We computed the energy of H₂⁺ variationally, with two Gaussians on each nucleus, to see how an unconverged orbital affects the slope that a geometry optimizer uses. At 2.2 bohr, two orbitals, one too compact and one too diffuse, were chosen with the same energy error, the height between the dots in Figure 1. Their coefficients were then kept fixed, apart from normalization, as the bond length changed.

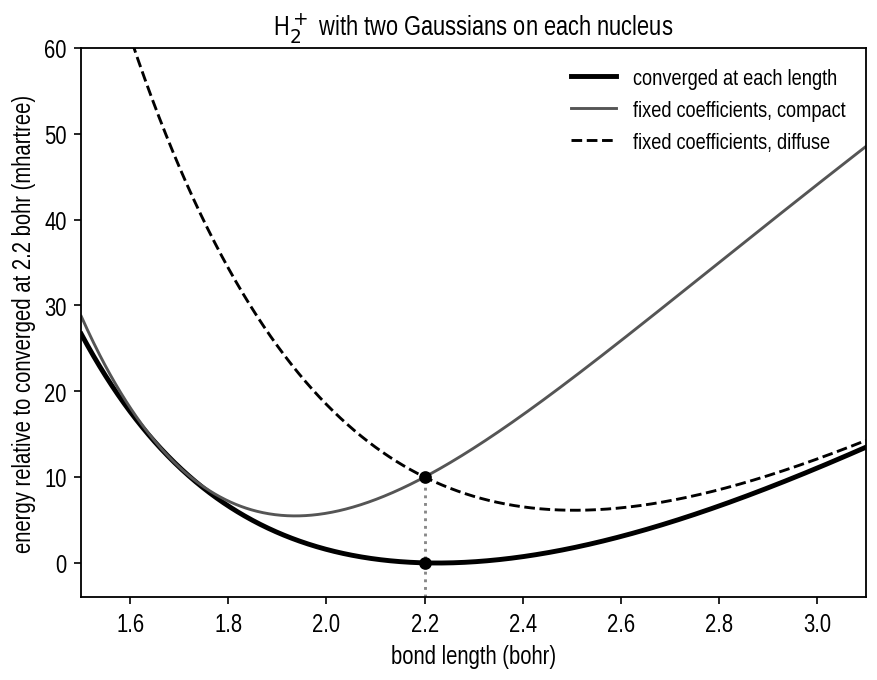

**Figure 1.** Energy of H₂⁺ against bond length, relative to the converged energy at 2.2 bohr (lower dot). Thick line: coefficients optimized at each length. Thin grey and dashed lines: coefficients fixed in the compact and diffuse orbitals that share the upper dot. The Gaussians move with the nuclei. The thick curve's minimum belongs to this small basis; the exact bond length is 2.00 bohr.

Fixing the coefficients does not in itself spoil the slope. Where the grey curve touches the thick one, its coefficients are the converged ones, and the two curves run parallel. At the upper dot they are not, and the compact and diffuse orbitals give slopes of opposite sign.

These tangents also provide an estimate for a much better orbital, one only 0.1 mhartree too high at 2.2 bohr. Let $t$ be the small error in the orbital's shape. The converged energy is a minimum with respect to $t$, so the energy error grows as $t^2$, whereas the slope error grows as $t$. Reducing the energy error from 10 to 0.1 mhartree therefore reduces the slope error only tenfold. To obtain it, draw the grey curve's tangent at the upper dot, divide its rise by its run, and take one tenth; the converged slope there is small enough to neglect in this step.

The result should be compared with that converged slope, about −1.4 mhartree/bohr. On the compact side the error is positive and larger than this, so the computed force would shorten a bond that should lengthen, although the energy error would be barely visible on the scale of Figure 1.